# Peel number of a stuck cantilever: notes on limits and scaling

**The statement under comment.** A cantilever of thickness $t$ and length $L$ hangs a gap $g$ above a flat substrate. Its outer part is stuck flat, with adhesion energy $G$ per area, and its inner part is free over a length $s$:

$$s^4=\frac{3Et^3g^2}{2G},\qquad N=\frac{3Et^3g^2}{2GL^4}=\Big(\frac sL\Big)^4 .$$

The flat-stuck beam peels off when $N>1$.

**Premises and signs.** The liquid that pulled the beam down has gone. $G$ is the work needed to separate unit area of dry contact. The deflection $u(x)$ is positive toward the substrate, and $x$ runs from the clamped root. All energies are per unit width. The beam is linear elastic, slender and initially straight, slopes are small, and the stuck part can slide without friction, so no axial tension arises. $s_0$ denotes the free length given by the formula above.

## 1. At "$s^4$": what dimensions give, and what they leave open

Bending enters through $D=Et^3/12$, which has the dimension of energy. With $G$ it forms the length

$$\ell=\sqrt{D/G}.$$

Dimensional analysis gives $s=g\,\Phi(\ell/g)$ and leaves $\Phi$ open. Linearity closes it: the elastic energy must be proportional to $Dg^2$, hence to $Dg^2/s^3$. Its decrease per unit advance of the contact front is then proportional to $Dg^2/s^4$. Setting this equal to $G$ gives $s\propto\sqrt{g\ell}$.

For a fixed shape of law, the longest beam that peels is therefore

$$L_c=s_0\propto E^{1/4}\,t^{3/4}\,g^{1/2}\,G^{-1/4}.$$

Doubling the thickness lengthens it by $2^{3/4}$; doubling the gap lengthens it by $2^{1/2}$.

## 2. At "$3/2$": the boundary conditions fix the number

The free part has $u=u'=0$ at the root and $u=g$, $u'=0$ at the front. Without distributed load its shape is cubic:

$$u=g\frac{x^2}{s^2}\Big(3-\frac{2x}{s}\Big),\qquad U_e=\frac D2\int_0^s u''^2dx=\frac{6Dg^2}{s^3}.$$

With the adhesion energy the total is $U=6Dg^2/s^3-G(L-s)$. Setting $dU/ds=0$ gives $s^4=18Dg^2/G$, and $18/12=3/2$.

A local check uses the curvature at the front, $|u''(s)|=6g/s^2$. Its bending energy per length is $\tfrac12D(6g/s^2)^2=18Dg^2/s^4$, which equals $G$ at equilibrium. Thus the front curvature is $\sqrt2/\ell$ whatever the gap, and the surface strain there is

$$\frac t2\,\frac{\sqrt2}{\ell}=\sqrt{\frac{6G}{Et}} .$$

## 3. At "stuck flat": why $3/8$ is a different problem

A beam held at its tip alone, free to tilt there, has the shape $u=g(x/L)^2(3-x/L)/2$ and energy $3Dg^2/(2L^3)$, one quarter of the flat-stuck value at $s=L$. Differentiating this energy with respect to $L$ produces $3/8$ in place of $3/2$. That derivative compares two beams of different length. It does not move a contact front along one beam, because any finite flat contact requires zero slope at the front.

## 4. At "exceeds 1": stability, preference and barrier

With $\sigma=s/L$,

$$\frac{U}{GL}=\frac{N}{3\sigma^3}-1+\sigma,\qquad 0<\sigma<1 .$$

The second derivative $4N/\sigma^5$ is positive, so the stationary point $\sigma=N^{1/4}$ is a minimum. For $N>1$ the slope $1-N/\sigma^4$ is negative throughout the interval, and the front runs to the end. A line contact has no area and no adhesion energy in this model, so the elastic tip force then lifts the beam.

The stuck minimum has energy $GL(\tfrac43N^{1/4}-1)$. The free straight beam has energy zero. They are equal at

$$N=\Big(\frac34\Big)^4=\frac{81}{256}.$$

Between $81/256$ and 1 the beam remains stuck although the free state has lower energy. The barrier to peeling, measured up to $\sigma\to1$, is

$$\frac{\Delta U}{GL}=1-\frac43N^{1/4}+\frac N3 .$$

- **Small $N$** (long beam, strong adhesion): $\Delta U/GL\simeq1-\tfrac43N^{1/4}$, and the stuck fraction is $1-N^{1/4}$.
- **$N$ just below 1:** with $\varepsilon=1-N$, the stuck fraction is $\varepsilon/4+3\varepsilon^2/32+\dots$ and the barrier is $\varepsilon^2/8$ to leading order.
- **Large $N$:** at the outer end the elastic energy released per area is $N$ times $G$.

## 5. At "$E$": narrow and wide beams

Take a crystal beam whose axis, width and thickness lie along cube axes. In a narrow beam both transverse stresses vanish. In a wide one the strain across the width vanishes and the stress through the thickness vanishes. Eliminating the remaining transverse strains gives

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}},\qquad E_w=C_{11}-\frac{C_{12}^2}{C_{11}} .$$

The width cancels from the energy balance but selects the modulus. Going from the narrow to the wide limit multiplies $N$ by $E_w/E$ and $s$ by $(E_w/E)^{1/4}$.

## 6. At "thickness": shear and the short-beam limit

Let the cross-sections shear with modulus $\mu=C_{44}$. The parabolic shear stress of a rectangular section gives a shear compliance $6s/(5\mu t)$, which adds to the bending compliance $s^3/(12D)$. With section rotations held at zero at both ends,

$$U_e=\frac{6Dg^2}{s^3+b^2s},\qquad b^2=\frac{6E}{5\mu}t^2 .$$

The front condition becomes

$$s^4=s_0^4\,\frac{1+b^2/(3s^2)}{(1+b^2/s^2)^2}.$$

For $b\ll s_0$ it gives

$$s\simeq s_0\Big(1-\frac{5b^2}{12s_0^2}\Big).$$

For $b\gg s_0$ shear carries the deflection. With $S^2=s_0^4/(3b^2)=5\mu tg^2/(12G)$,

$$s^2\simeq S^2\Big(1+\frac{S^2}{b^2}\Big).$$

The two leading laws cross at $s_0=\sqrt3\,b$. 

## 7. At "gap", if the stuck part slides: large slopes

Let $\theta$ be the slope angle and let $x$ now run along the arc. Then $U_e=\tfrac D2\int\theta'^2dx$ under the constraint $g=\int\sin\theta\,dx$.

**Small gap.** Insert $\theta=6a\,x(s-x)/s^3$. The cubic term of the sine gives $g=a-\tfrac{9}{35}a^3/s^2$. A change of shape alters the constrained minimum at the next order, so

$$U_e\simeq\frac{6Dg^2}{s^3}\Big(1+\frac{18g^2}{35s^2}\Big),\qquad s\simeq s_0\Big(1+\frac{3g^2}{14s_0^2}\Big).$$

**Large gap.** The middle stands nearly upright, and bending gathers in two end layers. With load parameter $p$, the first integral there is $\theta'^2=2p(1-\sin\theta)$. Define

$$C=\int_0^{\pi/2}\!\sqrt{1-\sin\theta}\,d\theta=2\sqrt2-2 .$$

Then $s-g=2C/\sqrt{2p}$ and $U_e=DC\sqrt{2p}$, hence $U_e=2DC^2/(s-g)$. Equating its release rate to $G$ yields

$$s\simeq g+(4-2\sqrt2)\,\ell .$$

The leading laws $s=18^{1/4}\sqrt{g\ell}$ and $s=g$ cross at $g=\sqrt{18}\,\ell$.

## 8. At "gap", if the stuck part is locked: stretching

Now suppose the stuck part is unstrained and cannot slide. The free part must stretch. With $\xi=x/s$ and primes for $d/d\xi$, at small slopes,

$$U_e=\frac1{s^3}\left[\frac{Et^3}{24}\int_0^1u''^2d\xi+\frac{Et}{8}\Big(\int_0^1u'^2d\xi\Big)^2\right].$$

Both terms carry $s^{-3}$. Therefore $s^4=f(g/t)\,s_0^4$, and the peel condition becomes $fN>1$.

Uniform tension gives $u'\propto h=1-\cosh[q(2\xi-1)]/\cosh q$. Write $H_1=\int h\,d\xi$, $H_2=\int h^2d\xi$ and $K=\int h'^2d\xi$:

$$H_1=1-\frac{\tanh q}{q},\quad H_2=1-\frac{3\tanh q}{2q}+\frac{1}{2\cosh^2q},\quad K=2q\tanh q-\frac{2q^2}{\cosh^2q}.$$

Matching the tension to the stretch gives $f$ in parametric form:

$$\Big(\frac gt\Big)^2=\frac{2q^2H_1^2}{3H_2},\qquad f=\frac{K/12+q^2H_2/6}{H_1^2}.$$

Expansion at small and large $q$ gives

$$f\simeq1+\frac{9}{25}\frac{g^2}{t^2}\quad(g\ll t),\qquad f\simeq\frac{g^2}{4t^2}+\frac{g}{\sqrt6\,t}\quad(g\gg t).$$

The leading laws cross at $g=2t$. Beyond it, $s^4\to3Etg^4/(8G)$: the thickness exponent of $s$ falls from $3/4$ to $1/4$, and the gap exponent rises from $1/2$ to 1.

## 9. At "cantilever": a root that turns

Let the root rotate by $\theta_0$ under a moment $(D/\lambda)\theta_0$, which defines the compliance length $\lambda$. Minimising over $\theta_0$ gives

$$\theta_0=\frac{6g\lambda}{s(s+4\lambda)},\qquad U_e=\frac{6Dg^2}{s^3}\,\frac{s+\lambda}{s+4\lambda}.$$

For a stiff root, $s\simeq s_0-\lambda$: the root acts as extra free length. For a soft root,

$$s\simeq\frac{s_0}{\sqrt2}\Big(1+\frac{s_0}{8\sqrt2\,\lambda}\Big),$$

so the peel threshold tends to $N=4$. The energy factor passes through $1/2$ at $\lambda=s/2$.

## 10. At "initially straight": built-in curl

Give the unstressed beam a uniform curvature $\kappa$. Its energy is

$$\frac D2\int_0^s(u''-\kappa)^2dx+\frac D2\kappa^2(L-s)=\frac{6Dg^2}{s^3}+\frac D2\kappa^2L,$$

because $u'$ vanishes at both ends of the free part. The curl cancels from $dU/ds$ and leaves $s$ unchanged.

Two other thresholds do move when the beam curls away from the substrate. The outer end starts to peel inward when $D\kappa^2/2>G$, that is $|\kappa|>\sqrt2/\ell$. Below that value the stuck and free states have equal energy at $N=(3/4)^4(1-\kappa^2\ell^2/2)^4$.

## 11. Aluminium beams released from photoresist

The resist thickness sets $g=$ 2 µm, and the beams have $t=$ 1 µm. The model beam is a narrow crystal oriented as in note 5. The compiled room-temperature constants listed by Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. They give $E=$ 63.1 GPa.

The adhesion energy is assumed to be $G=$ 0.05 J/m². The lengths below are therefore results of the model: $\ell=$ 324 µm and $s_0=$ 52.5 µm. The surface strain at the front is 0.218 %.

| $L$ (µm) | $N$ | State with sliding contact |
|---|---|---|
| 40 | 2.96 | peels |
| 60 | 0.584 | stuck, free state lower in energy |
| 100 | 0.0757 | stuck, stuck state lower in energy |

The barriers of the last two beams are 0.0291 and 0.326 in units of $GL$.

For the root, a compliance length $\lambda=$ 1 µm is assumed. Each change of premise, taken alone, shifts the free length as follows.

| Change of premise | Change of $s$ (%) |
|---|---|
| shear, leading term | −0.0405 |
| finite slope, leading term | 0.0312 |
| turning root, leading term | −1.91 |
| wide beam | 3.56 |
| locked contact, full $f$ | 24.0 |

Locking gives the largest shift. Here $f=$ 2.37, which raises $fN$ of the 60 µm beam to 1.38. That beam peels if its contact is locked and stays stuck if its contact slides.

The step from sliding to locked contact in note 8 is drawn here as free length against gap, for the narrow aluminium beam with $t=$ 1 µm and $G=$ 0.05 J/m² held fixed. The locked curve lies above both leading laws, which cross at $g=2t$; it stays near the sliding curve at small gaps and runs nearly parallel to the stretching law at large ones. Between the gaps where the locked and the sliding curve cross the line $L=$ 60 µm, a beam of that length peels only if its contact is locked.

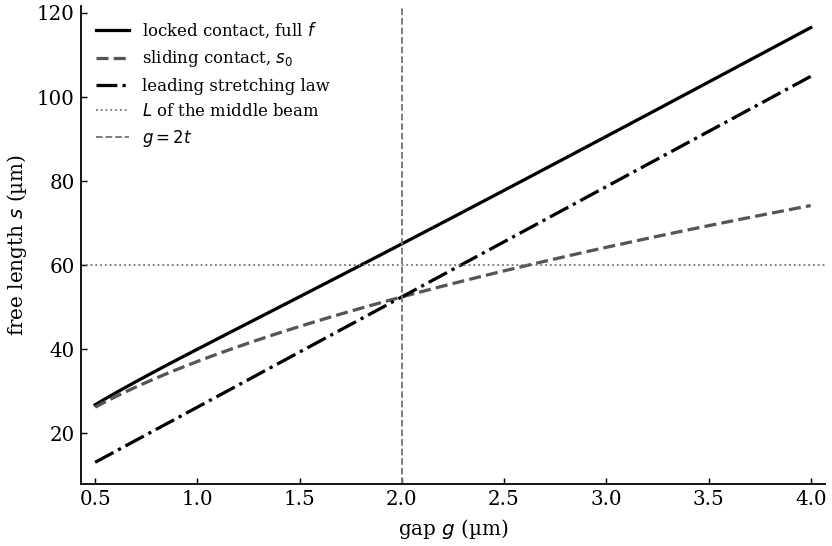

The last table varies one parameter at a time from the stated values. Its first row refers to the 100 µm beam with sliding contact.

| Crossover | at $g$ (µm) | at $t$ (µm) | at $G$ (J/m²) |
|---|---|---|---|
| peeling, $N=1$ | 7.27 | 2.36 | 0.00379 |
| bending to shear, $s_0=\sqrt3\,b$ | 0.00583 | 1.18 × 10⁵ | 5890 |
| small to large slope, $g=\sqrt{18}\,\ell$ | 1380 | 0.0128 | 2.37 × 10⁴ |
| bending to stretching, $g=2t$ | 2 | 1 | none |

The peeling row gives the direction of each remedy: a larger gap, a thicker beam or a weaker adhesion brings the longest beam to $N=1$. The last row has no entry for $G$ because $f$ depends on $g/t$ alone.